# Why does the shape energy of a drop exert no tangential force, and how does Noether's second theorem show it?

**Question.** I describe the surface of a small water drop by labels $u^1,u^2$ and positions $\mathbf X(u)$. Its energy is surface tension times area, minus pressure times volume. Varying $\mathbf X$ gives three Euler–Lagrange expressions, but relabelling the surface leaves the energy unchanged. How does this symmetry with an arbitrary *function* turn into an identity between the three expressions? What happens to the usual conserved current? Could someone derive it in full and put numbers on a drop?

---

**Answer.** Relabelling invariance makes the tangential part of the Euler–Lagrange expression vanish for every shape, in equilibrium or not. The general theorem comes first, then curves, surfaces and the drop.

## 1. Premises and conventions

Repeated indices are summed. The coordinates are $x^\mu$, $\mu=1,\dots,n$; the fields $\phi^A(x)$ are smooth; and $\partial_\mu$ acting on a function of the fields is the total derivative. Let

$$S=\int L(x,\phi,\partial\phi)\,d^nx,\qquad P_A^\mu=\frac{\partial L}{\partial(\partial_\mu\phi^A)},\qquad E_A=\frac{\partial L}{\partial\phi^A}-\partial_\mu P_A^\mu .$$

"On shell" means $E_A=0$ for all $A$. The transformation is

$$\delta\phi^A=a^A\varepsilon+b^{A\mu}\partial_\mu\varepsilon ,$$

where $\varepsilon(x)$ is an arbitrary smooth function, and $a^A,b^{A\mu}$ are smooth functions of $x$, the fields and finitely many of their derivatives. Invariance means that for every field, on shell or not, and every $\varepsilon$,

$$\delta L=\partial_\mu K^\mu,\qquad K^\mu=k^\mu\varepsilon+k^{\mu\nu}\partial_\nu\varepsilon ,$$

with $k^\mu,k^{\mu\nu}$ again local functions of the fields. If $\varepsilon$ vanishes near the boundary of the domain, so does $K^\mu$, and $\delta S=0$.

## 2. The gauge identity

The product rule gives the first variation

$$\delta L=\frac{\partial L}{\partial\phi^A}\delta\phi^A+P_A^\mu\,\partial_\mu\delta\phi^A=E_A\,\delta\phi^A+\partial_\mu\!\left(P_A^\mu\,\delta\phi^A\right).\tag{1}$$

Take $\varepsilon$ to vanish near the boundary. The divergence in (1) then integrates to zero, and one more integration by parts moves the derivative off $\varepsilon$:

$$0=\delta S=\int E_A\left(a^A\varepsilon+b^{A\mu}\partial_\mu\varepsilon\right)d^nx=\int\varepsilon\left[a^AE_A-\partial_\mu\!\left(b^{A\mu}E_A\right)\right]d^nx .$$

The bracket is continuous and $\varepsilon$ is arbitrary, so the fundamental lemma of the calculus of variations gives

$$\boxed{\,a^AE_A-\partial_\mu\!\left(b^{A\mu}E_A\right)=0\,}\tag{2}$$

No field equation was used, so (2) holds for every field configuration. With several functions $\varepsilon^\alpha$, setting all but one to zero gives one identity for each.

If the coefficients $a^A,b^{A\mu}$ do not all vanish on shell, (2) is a non-trivial linear relation among the Euler–Lagrange expressions: the field equations are dependent. The condition excludes cases such as $\delta\phi^A=\varepsilon M^{AB}E_B$ with $M^{AB}=-M^{BA}$. There (2) reads $M^{AB}E_AE_B=0$, which follows from antisymmetry whatever the $E_A$ are.

## 3. The current

Now let $\varepsilon$ be arbitrary up to the boundary. Define $J^\mu=P_A^\mu\,\delta\phi^A-K^\mu$. Equating (1) with $\partial_\mu K^\mu$ and then using (2) gives

$$\partial_\mu J^\mu=-E_A\,\delta\phi^A=-\varepsilon\,\partial_\mu\!\left(b^{A\mu}E_A\right)-b^{A\mu}E_A\,\partial_\mu\varepsilon=-\partial_\mu\!\left(\varepsilon\, b^{A\mu}E_A\right).$$

Hence $I^\mu=J^\mu+\varepsilon\,b^{A\mu}E_A$ has zero divergence for every field and every $\varepsilon$. By the premises it has the form

$$I^\mu=A^\mu\varepsilon+B^{\mu\nu}\partial_\nu\varepsilon,\qquad B^{\mu\nu}=P_A^\mu b^{A\nu}-k^{\mu\nu},$$

and its divergence is

$$0=(\partial_\mu A^\mu)\,\varepsilon+\left(A^\nu+\partial_\mu B^{\mu\nu}\right)\partial_\nu\varepsilon+B^{\mu\nu}\,\partial_\mu\partial_\nu\varepsilon .$$

At any chosen point the values of $\varepsilon$, $\partial_\nu\varepsilon$ and the symmetric array $\partial_\mu\partial_\nu\varepsilon$ can be prescribed independently. The last term therefore requires $B^{\mu\nu}=-B^{\nu\mu}$. The middle term requires $A^\nu=-\partial_\mu B^{\mu\nu}=\partial_\mu B^{\nu\mu}$. Substituting both,

$$I^\mu=\varepsilon\,\partial_\nu B^{\mu\nu}+B^{\mu\nu}\partial_\nu\varepsilon=\partial_\nu\!\left(\varepsilon B^{\mu\nu}\right),$$

$$\boxed{\,J^\mu=\partial_\nu U^{\mu\nu}-\varepsilon\,b^{A\mu}E_A,\qquad U^{\mu\nu}=\varepsilon B^{\mu\nu}=-U^{\nu\mu}\,}\tag{3}$$

On shell the current is the divergence of the antisymmetric superpotential $U^{\mu\nu}$. For $n=1$ an antisymmetric array has no non-zero entry, so $J=0$ on shell.

**A case with non-zero $U$.** In Euclidean space take $L=\tfrac14F_{\mu\nu}F_{\mu\nu}$ with $F_{\mu\nu}=\partial_\mu A_\nu-\partial_\nu A_\mu$ and $\delta A_\nu=\partial_\nu\varepsilon$. Then $\delta F_{\mu\nu}=0$, so $K^\mu=0$ is allowed. Differentiation gives $P_\nu^\mu=F_{\mu\nu}$ and $E_\mu=\partial_\nu F_{\mu\nu}$. Identity (2) becomes $\partial_\mu\partial_\nu F_{\mu\nu}=0$, and (3) becomes

$$J^\mu=F_{\mu\nu}\,\partial_\nu\varepsilon=\partial_\nu(\varepsilon F_{\mu\nu})-\varepsilon E_\mu .$$

## 4. A curve energy that uses the derivative term

Let a curve $\mathbf X(t)$ carry an additional positive field $e(t)$, with constant line tension $\tau$ and

$$L=\frac{\tau}{2}\left(\frac{\mathbf X'^2}{e}+e\right),\qquad \mathbf E_X=-\tau\left(\frac{\mathbf X'}{e}\right)',\qquad E_e=\frac{\tau}{2}\left(1-\frac{\mathbf X'^2}{e^2}\right).$$

The equation $E_e=0$ gives $e=|\mathbf X'|$, for which $L=\tau|\mathbf X'|$ is tension times length. Under a change of parameter,

$$\delta\mathbf X=\varepsilon\mathbf X',\qquad \delta e=(\varepsilon e)'=e'\varepsilon+e\,\varepsilon' .$$

Inserting $\delta\mathbf X'=\varepsilon\mathbf X''+\varepsilon'\mathbf X'$ and collecting terms gives

$$\delta L=\varepsilon L'+\varepsilon'\left[\frac{\tau\mathbf X'^2}{e}+eE_e\right]=\varepsilon L'+\varepsilon'L=(\varepsilon L)',$$

so $K=\varepsilon L$. Here $b=e$ for the field $e$ and $b=0$ for $\mathbf X$, and (2) reads

$$\mathbf X'\cdot\mathbf E_X+e'E_e-(eE_e)'=0\quad\Longleftrightarrow\quad \mathbf X'\cdot\mathbf E_X=e\,E_e' .$$

Once $E_e=0$ holds along the curve, the tangential part of $\mathbf E_X$ vanishes. The current is $J=\varepsilon\tau\mathbf X'^2/e-\varepsilon L=-\varepsilon eE_e$, in agreement with (3) for $n=1$.

## 5. Surface energies

Let $\mathbf X(u^1,u^2)$ be a regular patch of a closed surface, $\mathbf X_a=\partial_a\mathbf X$, and $L=L(\mathbf X,\mathbf X_a)$. The energy does not depend on the labels if $L$ is a density:

$$L\!\left(\mathbf X,M_a{}^b\mathbf X_b\right)=\det(M)\,L(\mathbf X,\mathbf X_a)\qquad\text{for }\det M>0 .$$

Put $M=1+\eta m$ and differentiate at $\eta=0$. Since $m$ is an arbitrary matrix,

$$\mathbf P^a\cdot\mathbf X_b=\delta^a_b\,L .\tag{4}$$

Shifting the labels by $\varepsilon^b(u)$ gives $\delta\mathbf X=\varepsilon^b\mathbf X_b$. As $L$ has no explicit dependence on $u$, (4) yields

$$\delta L=\varepsilon^b\partial_bL+(\partial_a\varepsilon^b)\,\mathbf P^a\cdot\mathbf X_b=\varepsilon^b\partial_bL+L\,\partial_b\varepsilon^b=\partial_b(\varepsilon^bL).$$

The premises of Section 1 hold with $K^a=\varepsilon^aL$ and $b=0$. The two identities (2) are

$$\boxed{\,\mathbf E\cdot\mathbf X_c=0,\qquad c=1,2\,}\tag{5}$$

The three components of $\mathbf E$ thus contain one independent function, the normal component. The current is $J^a=\varepsilon^b\mathbf P^a\cdot\mathbf X_b-\varepsilon^aL=0$ by (4), so this symmetry has zero superpotential.

**Tension and pressure.** Let $g_{ab}=\mathbf X_a\cdot\mathbf X_b$, $g=\det g_{ab}$ and $\mathbf N=\mathbf X_1\times\mathbf X_2$, with labels ordered so that $\mathbf N$ points outwards. For uniform tension $\gamma$ and uniform excess pressure $p$ inside, take

$$F=\gamma\,(\text{area})-p\,(\text{volume}),\qquad L=\gamma\sqrt g-\frac p3\,\mathbf X\cdot\mathbf N .$$

Both terms are densities, because $\sqrt g$ and $\mathbf N$ are each multiplied by $\det M$. The area term follows from $\delta\sqrt g=\tfrac12\sqrt g\,g^{ab}\delta g_{ab}=\sqrt g\,g^{ab}\mathbf X_b\cdot\delta\mathbf X_a$. The Euler–Lagrange expression of $\tfrac13\mathbf X\cdot\mathbf N$ is

$$\tfrac13\left[\mathbf N-\partial_1(\mathbf X_2\times\mathbf X)-\partial_2(\mathbf X\times\mathbf X_1)\right]=\mathbf N,$$

since the terms with $\partial_1\mathbf X_2$ cancel and each derivative leaves one further $\mathbf N$. Therefore

$$\mathbf E=-\gamma\,\partial_a\!\left(\sqrt g\,g^{ab}\mathbf X_b\right)-p\,\mathbf N .$$

The shape force per area is $\mathbf f=-\mathbf E/\sqrt g$, because $\delta F=\int\mathbf E\cdot\delta\mathbf X\,d^2u$ and the area element is $\sqrt g\,d^2u$. By (5) it is normal to the surface.

A direct calculation confirms this and shows where uniform tension enters. Let $\gamma$ be a prescribed function of the labels. Then

$$\mathbf E\cdot\mathbf X_c=-\sqrt g\,\partial_c\gamma-\gamma\left[\partial_c\sqrt g-\sqrt g\,g^{ab}\mathbf X_b\cdot\partial_a\mathbf X_c\right]=-\sqrt g\,\partial_c\gamma .$$

The bracket vanishes because $\partial_a\mathbf X_c=\partial_c\mathbf X_a$ gives $g^{ab}\mathbf X_b\cdot\partial_c\mathbf X_a=\tfrac12g^{ab}\partial_cg_{ab}=\partial_c\sqrt g/\sqrt g$. A tension tied to the labels breaks the relabelling symmetry and produces the tangential force $\mathbf f\cdot\mathbf X_c=\partial_c\gamma$. For uniform $\gamma$ it is zero.

## 6. A drop of revolution

Describe the meridian by $r(t)>0$ and $z(t)$, running from the lower to the upper pole. With $s=\sqrt{r'^2+z'^2}$ the energy is

$$F=\int L\,dt,\qquad L=2\pi\gamma\, r s-\pi p\,r^2z' .$$

Let $(T_r,T_z)=(r',z')/s$ be the unit tangent. It has constant length, so its derivative is perpendicular to it, and this defines the meridian curvature $\kappa_1$:

$$(T_r',T_z')=s\kappa_1(-T_z,T_r),\qquad \kappa_1=\frac{r'z''-z'r''}{s^3}.$$

With $\kappa_2=T_z/r$ and $s-r'T_r=sT_z^2$, the two Euler–Lagrange expressions become

$$E_r=2\pi\gamma\left[s-(rT_r)'\right]-2\pi p\,rz'=2\pi rs\,T_z\left[\gamma(\kappa_1+\kappa_2)-p\right],$$

$$E_z=-2\pi\gamma\,(rT_z)'+2\pi p\,rr'=-2\pi rs\,T_r\left[\gamma(\kappa_1+\kappa_2)-p\right].$$

They satisfy $r'E_r+z'E_z=0$, which is (2) for $\delta r=\varepsilon r'$, $\delta z=\varepsilon z'$. A strip of the surface has area $2\pi rs\,dt$, so the force per area is

$$(f_r,f_z)=-\frac{(E_r,E_z)}{2\pi rs}=f_n\,(T_z,-T_r),\qquad f_n=p-\gamma(\kappa_1+\kappa_2),\tag{6}$$

where $(T_z,-T_r)$ is the outward unit normal.

## 7. Numbers for a flattened drop

Consider a model drop of rinse water in free flight above a wafer, without body forces in its energy. Its momentary shape is a spheroid,

$$r=a\sin t,\qquad z=-c\cos t,\qquad 0<t<\pi,$$

with $a=$ 60 µm and $c=$ 40 µm. The tension is an assumed $\gamma=$ 0.07 J/m². The pressure is set by a further model assumption: it is the value that balances a sphere of the same volume. That sphere has radius $R_0=(a^2c)^{1/3}=$ 52.4 µm and $\kappa_1=\kappa_2=1/R_0$, so $f_n=0$ in (6) gives $p=2\gamma/R_0=$ 2670 Pa.

For the spheroid,

$$s=\sqrt{a^2\cos^2t+c^2\sin^2t},\qquad \kappa_1=\frac{ac}{s^3},\qquad \kappa_2=\frac{c}{as}.$$

At $t=\pi/4$ these are $s=$ 51.0 µm, $\kappa_1=$ 18.1 mm⁻¹ and $\kappa_2=$ 13.1 mm⁻¹. The normal force per area is $f_n=$ 489 Pa. It is positive, so the surface is pushed outwards there and the drop is not in equilibrium.

Evaluating $E_r$ and $E_z$ separately gives:

| | radial | axial |
|---|---|---|
| unit tangent $T$ | 0.832 | 0.555 |
| force per area $f$ (Pa) | 271 | −407 |
| product $fT$ (Pa) | 225 | −225 |

The two products cancel, so the tangential force is zero although the normal force is not. The dependence of the equations shows in the same numbers: the radial force and the identity alone give $f_z=-f_rT_r/T_z=$ −407 Pa, the value obtained from the axial equation.

The force per area is plotted along the meridian, from near the lower pole to near the upper one, with $a=$ 60 µm, $c=$ 40 µm, $\gamma=$ 0.07 J/m² and $p=$ 2670 Pa held fixed. The normal force $f_n$ points outwards near the poles and inwards around the equator, whereas the products $f_rT_r$ and $f_zT_z$ mirror each other and their sum, the tangential force, stays at zero all along the curve.

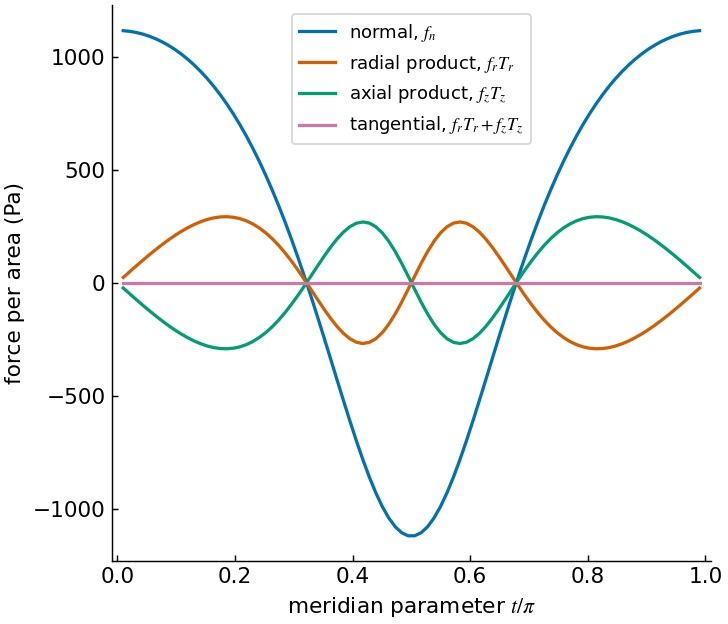

